**Examiner:** Our system is a model chain of four sites holding two electrons of equal spin. They repel each other with strength $V$ divided by their separation, and the ground-state density is held fixed as $V$ grows. Panel (a) shows $\chi$, the density response at frequency $\omega$, calculated with the exact-exchange kernel, which keeps the interaction to first order. How would you recognise an excitation in the colours?

**Student:** Near an excitation energy $E$ the response behaves as $R/(\omega^2-E^2)$. The strength $R$ contains a squared transition amplitude, so it can't be negative. Going from left to right, I must pass from orange to purple.

**Examiner:** Good. And the dashed line?

**Student:** The response vanishes there, so it changes sign, at every $V$.

**Examiner:** Cross it at $V=0.8$ eV and name the colours.

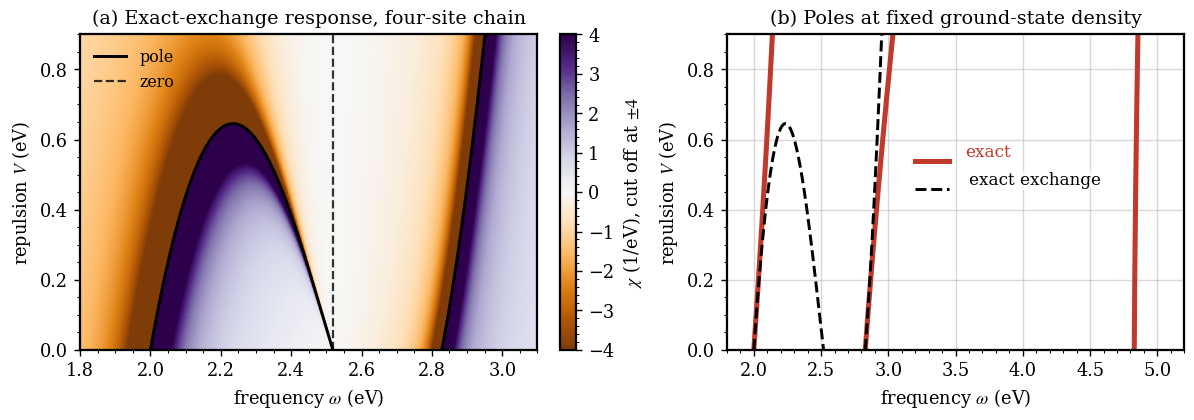

**Student:** Orange, white, then orange again. So it touches zero and turns back. My sign change is there only along the bottom edge, with pale purple on the left and pale orange on the right.

**Examiner:** What distinguishes the bottom edge?

**Student:** The black arch comes down on the dashed line exactly there. A pole and a zero meet.

**Examiner:** Now connect that with the formula
$$\chi=\frac{\chi_s^2}{\chi_s-V h},$$
where $\chi_s$ is the response without repulsion and $h$ its first-order change per unit $V$.

**Student:** The numerator has a double zero wherever $\chi_s$ vanishes. At $V=0$ the denominator cancels one factor, and an ordinary zero remains. With repulsion the cancellation fails. The denominator now vanishes slightly to one side, and that is the right limb of the arch. It carries the sign change away and leaves the double zero behind.

**Examiner:** So we have gained a pole. Have we gained an excitation?

**Student:** No. Across the right limb I go from purple to orange, so its strength is negative. Panel (b) agrees: the exact third excitation, in which both electrons are promoted, is the red line at the far right, nowhere near the arch.

**Examiner:** Then is the extra pole a harmless blemish?

**Student:** Not if I follow it upwards. It runs into the left limb, which began as a genuine excitation. Above the summit both are gone from the real axis, while the exact red line beside them simply continues.

**Examiner:** Could two genuine excitations annihilate like that?

**Student:** Not in this way. Where a pole curve turns over, one colour is inside and the other outside, so the two limbs are crossed in opposite colour order. One of them must have negative strength.

**Examiner:** Where do the two poles go? Estimate it with a ruler.

**Student:** Near its summit the arch is roughly a parabola, so the squared half-width is proportional to the depth below the summit. At $V=0.5$ eV I read the limbs at about 2.12 and 2.36 eV, a half-width of 0.12 eV. If I go equally far *above* the summit, the square changes sign:
$$\omega\approx 2.24\pm 0.12\,i\ \text{eV}.$$

**Examiner:** A lifetime, then?

**Student:** For one of the pair, a decay. But with time dependence $e^{-i\omega t}$, the one with the plus sign grows. Its amplitude increases by a factor $e$ in
$$\frac{\hbar}{0.12\ \text{eV}}=\frac{0.658\ \text{eV fs}}{0.12\ \text{eV}}\approx 5.5\ \text{fs}.$$
A small disturbance of the density would run away.

**Examiner:** Would the electrons in this chain do that?

**Student:** No, the exact excitation energies stay real. The runaway comes from using a first-order kernel at a repulsion where its spurious pole has reached a real excitation. And the place where that pole was born could be found before any repulsion was switched on: it is the zero of $\chi_s$.